QUESTION

Does DIBL put a ceiling on the retention time of a gain cell, however high the written level?

I am working out the hold time of a gain cell. Its write transistor is an n-channel gate-all-around device at 125 °C with a DIBL coefficient λ = 0.02. After the write, the storage node sits at a high level V₀ and loses charge through the write transistor, which is turned off. I take this leakage as I = I₀ exp(aV), where V is the node voltage. The stored level counts as lost once the node has fallen to V₁.

How long does the fall from V₀ to V₁ take, and how does a follow from λ? Can I reach any retention time I like by writing a higher V₀? I would like to see every step, starting from the transistor current, and then numbers for this device.

ANSWER

The time to fall from V₀ to V₁ is

t₁ = C [exp(−aV₁) − exp(−aV₀)] / (a I₀), with a = λ/(n kT/q),

and there is a ceiling: however high V₀ is within the range of the leakage law, t₁ stays below

t_max = C exp(−aV₁) / (a I₀).

A higher written level does lengthen the retention time, but the gains shrink so fast that their sum is finite. The derivation follows.

1. Premises and conventions

Voltages are measured from the write bitline, which is held at 0 V during retention. The node voltage V is positive, so the node is the drain of the n-channel write transistor and the bitline is its source. I is the current that leaves the node, counted positive. The elementary charge q is positive, and φ = kT/q is the thermal voltage.

(P1) The node capacitance C does not depend on V.

(P2) The gate is held at a fixed voltage V_G, and the temperature is fixed.

(P3) The transistor obeys the subthreshold law

I = I_T exp[(V_GS − V_T)/(nφ)] [1 − exp(−V_DS/φ)].   (1)

Here I_T is a constant current, V_T is the threshold voltage, and n is the constant ideality factor of the subthreshold slope.

(P4) Drain-induced barrier lowering is linear in the drain voltage:

V_T = V_T0 − λ V_DS, with λ > 0.   (2)

The coefficient λ is a pure number, in volts of threshold shift per volt on the drain.

(P5) The write transistor is the sole leakage path. Section 8 relaxes this.

The levels satisfy V₀ > V₁ > 0. Premises P3 and P4 are needed over the whole interval from V₁ to V₀. Subthreshold operation requires V_G < V_T, which by (2) means

V₀ < V_lim = (V_T0 − V_G)/λ.   (3)

"However high the written level" therefore means every V₀ for which the premises hold.

2. From the transistor to I = I₀ exp(aV)

With the source at 0 V we have V_GS = V_G and V_DS = V. Putting (2) into (1) gives

I = I_T exp[(V_G − V_T0 + λV)/(nφ)] [1 − exp(−V/φ)].

The exponent has a part that does not contain V and a part proportional to V. Separating them gives

I = I₀ exp(aV) [1 − exp(−V/φ)],   (4)

I₀ = I_T exp[−(V_T0 − V_G)/(nφ)],   (5)

a = λ/(nφ) = λ/(n kT/q).   (6)

The sign of a is positive because a higher drain voltage lowers the threshold and so raises the current. Its unit is 1/V. A rise of the node by 1/a = nφ/λ multiplies the exponential factor by e.

The last bracket in (4) lies between 0 and 1 and approaches 1 as V/φ grows. Setting it to 1 gives the law to be integrated:

I = I₀ exp(aV).   (7)

Section 8 puts the bracket back and bounds the error made here. Note that I₀ is the value of (7) extrapolated to V = 0. It is not the transistor current at V = 0, which vanishes by (4).

3. The equation of motion of the node

The charge on the node changes at the rate C dV/dt, by P1. The current I carries positive charge away, so charge conservation reads

C dV/dt = −I₀ exp(aV).   (8)

The right side is negative at every V. The node voltage falls steadily, and it passes each level between V₀ and V₁ once.

Equation (8) is nonlinear in V, but a change of variable makes it trivial. Define

u = exp(−aV).

By the chain rule and (8),

du/dt = −a exp(−aV) dV/dt = −a exp(−aV) × [−(I₀/C) exp(aV)] = a I₀/C.   (9)

The two exponentials cancel. The variable u therefore grows at a constant rate, whatever the node voltage is.

4. The retention time

Let the write end at t = 0 with V = V₀. Integrating (9) from 0 to t gives

exp(−aV(t)) = exp(−aV₀) + a I₀ t/C.   (10)

Taking the logarithm gives the whole decay curve:

V(t) = −(1/a) ln[exp(−aV₀) + a I₀ t/C].   (11)

The retention time t₁ is defined by V(t₁) = V₁. Inserting this in (10) and solving for t₁ gives

t₁ = C [exp(−aV₁) − exp(−aV₀)] / (a I₀).   (12)

The result is positive, because V₁ < V₀ makes the first exponential the larger one.

The same result follows by adding up the time spent in each voltage slice. By (8), the node needs the time C dV/I(V) to cross a slice of width dV, so

t₁ = (C/I₀) ∫ exp(−aV) dV, from V₁ to V₀.   (13)

The antiderivative of exp(−aV) is −exp(−aV)/a, and its values at the two limits reproduce (12).

5. The ceiling

In (12) the written level appears in one term, −exp(−aV₀). This term is negative for every finite V₀. Dropping it makes the right side larger, so

t₁ < t_max = C exp(−aV₁) / (a I₀).   (14)

This is the ceiling. The variable u shows where it comes from. Retention is the time u takes to climb from exp(−aV₀) to exp(−aV₁) at a constant speed. Raising V₀ moves the starting point down, but u cannot start below zero. The longest possible climb has the finite length exp(−aV₁).

If (12) is continued to arbitrarily large V₀, its limit is t_max. For the exponential law taken by itself, no smaller bound would therefore cover all written levels.

Dividing (12) by (14) gives the fraction of the ceiling that a given written level achieves:

t₁/t_max = 1 − exp[−a(V₀ − V₁)].   (15)

The fraction depends on the margin V₀ − V₁ in units of 1/a. Half of the ceiling is reached at the margin (ln 2)/a.

6. What a higher written level buys

Differentiating (12) with respect to V₀ gives

dt₁/dV₀ = (C/I₀) exp(−aV₀) = C/I(V₀).   (16)

This is positive, so a higher level does help. But the added voltage lies at the top of the range, where the leakage is largest, and the node crosses it correspondingly fast.

Equal steps make the point concrete. Divide the range above V₁ into slices of width δ. By (13), each slice takes exp(−aδ) times as long to cross as the slice below it. The lowest slice takes t_max [1 − exp(−aδ)], by (15). The total for infinitely many slices is a geometric series:

t_max [1 − exp(−aδ)] × [1 + exp(−aδ) + exp(−2aδ) + …] = t_max.

The sum is finite even though the total voltage is not.

The design question can also be turned round. Suppose a retention time t* is required. Solving (12) for the written level gives

V₀ = −(1/a) ln[exp(−aV₁) − a I₀ t*/C].   (17)

The logarithm needs a positive argument, which means t* < t_max. If t* is equal to the ceiling or above it, no written level meets the requirement. The remedy must then come from the other quantities in (14): a larger C, a smaller I₀, a smaller λ or a lower V₁.

7. Checks and useful forms

The limit λ → 0. As a tends to zero, exp(−aV₁) − exp(−aV₀) tends to a(V₀ − V₁) to first order in a. Equation (12) then becomes

t₁ → C (V₀ − V₁)/I₀,   (18)

which is the discharge time at constant current. At the same time t_max grows without bound, because a stands in its denominator. The ceiling is thus a consequence of the barrier lowering.

Constant-current brackets. The leakage during the fall lies between I(V₁) and I(V₀). From the slice integral it follows that

C (V₀ − V₁)/I(V₀) < t₁ < C (V₀ − V₁)/I(V₁).   (19)

An estimate with the leakage at the written level is too short, and one with the leakage at the final level is too long.

The midpoint form. Let V_m = (V₀ + V₁)/2 and x = a(V₀ − V₁). Taking exp(−aV_m) out of (12) leaves exp(x/2) − exp(−x/2) = 2 sinh(x/2). Hence

t₁ = [C (V₀ − V₁)/I(V_m)] × sinh(x/2)/(x/2).   (20)

The last factor exceeds 1 for x > 0 and tends to 1 as x → 0. A hand estimate with the leakage at the midpoint is therefore too short by this factor.

Leakage quoted at another voltage. Suppose the leakage is given as I_R at a node voltage V_R. Then (7) gives I₀ = I_R exp(−aV_R), and (13) becomes

t₁ = (C/I_R) ∫ exp[−a(V − V_R)] dV, from V₁ to V₀.   (21)

This settles which way λ acts, and the answer depends on what is held fixed. If I_R is fixed at V_R = V₁ or below, the integrand falls with a throughout the interior of the interval, so a larger λ shortens the retention. If I_R is fixed at the written level, V_R = V₀, the exponent is positive inside the interval, and a larger λ lengthens the retention: the leakage then starts from the same value and drops faster as the node falls. A comparison of two devices must state the voltage at which their leakages were matched.

8. The dropped bracket and additional leakage

Now restore the factor 1 − exp(−V/φ) from (4). It increases with V, so during the whole fall it is at least

s = 1 − exp(−V₁/φ),   (22)

and it is below 1. The crossing time of each slice is divided by this factor. The time t_F obtained with the full transistor law (4) therefore satisfies

t₁ < t_F < t₁/s.   (23)

The relative error of (12) is below 1/s − 1 = 1/[exp(V₁/φ) − 1]. Setting the bracket to 1 thus costs little when V₁ is many thermal voltages.

Next let other paths also take charge from the node, such as gate tunnelling or junction leakage. The total current J may depend on V and on time in any way, provided that it is at least the transistor current (4). Then J ≥ s I₀ exp(aV) as long as V ≥ V₁. Repeating the step that led to (9), with J in place of the exponential law, gives

du/dt = a exp(−aV) J/C ≥ s a I₀/C.

Integrating up to the moment t_J at which the node reaches V₁ gives

exp(−aV₁) − exp(−aV₀) ≥ s a I₀ t_J/C,

and therefore

t_J ≤ t₁/s < t_max/s.   (24)

Additional discharge paths cannot lift the ceiling t_max/s. This extends the result beyond P5: (12) is the retention time when the write transistor leaks alone, while (24) is an upper bound when it does not.

9. Numerical illustration: a gate-all-around write device at 125 °C

The temperature is T = 398.15 K and the DIBL coefficient is λ = 0.02. The remaining parameters are assumed values for a model cell:

ideality factor n = 1.05
node capacitance C = 1 fF
current constant I_T = 100 nA
threshold at zero drain voltage V_T0 = 0.45 V, at the stated temperature
gate voltage during retention V_G = −0.2 V
written level V₀ = 1.0 V
lowest usable level V₁ = 0.6 V

All results below belong to this model cell.

Thermal voltage and exponent. The thermal voltage is φ = kT/q = 34.3 mV. Equation (6) gives a = 0.555 per volt. The node must rise by 1/a = 1.80 V for the leakage to grow by a factor e.

Leakage. Equation (5) gives I₀ = 1.46 fA. With the exponential law, the leakage is 2.54 fA at the written level and 2.04 fA at the lowest usable level.

Retention time. Equation (12) gives

t₁ = 176 ms.

The brackets (19) are 157 ms and 196 ms, and t₁ lies between them. The midpoint factor in (20) is 1.0021. With the same I₀ but λ = 0, equation (18) would give 274 ms.

Ceiling. Equation (14) gives

t_max = 885 ms.

The chosen written level reaches 19.9 percent of it. Raising the written level by a second step of 0.400 V, to 1.40 V, would add 141 ms, which is 0.801 times what the first step gave.

Two targets. For a required retention time of 300 ms, equation (17) gives a written level of 1.35 V. For a required 1000 ms the argument of the logarithm in (17) is negative, because the target lies above the ceiling: no written level suffices. A calculation with the leakage frozen at its value at V₁ would have missed this. It would have asked for V₀ = V₁ + I(V₁) t*/C = 2.64 V and promised success. At that written level, equation (12) gives 599 ms.

The comparison of equation (12) with the frozen-leakage estimate is plotted against the written level V₀, with V₁ = 0.6 V, λ = 0.02 and the other parameters of the model cell held fixed. The frozen estimate rises in a straight line through the ceiling, while t₁ bends over and stays below it.

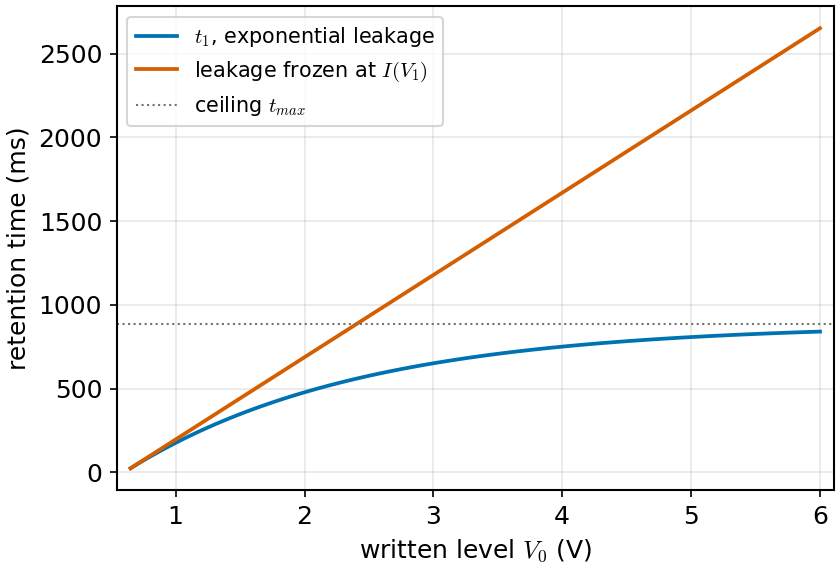

Validity. The limit (3) is V_lim = 32.5 V, above every written level used here. By (23), setting the drain bracket to 1 changed t₁ by a relative amount below 1/s − 1, and here 1/s − 1 = 1/[exp(V₁/φ) − 1] = 2.54 × 10⁻⁸.

So the model cell holds its level for 176 ms, and no higher written level within the range of the leakage law can extend this to the ceiling of 885 ms.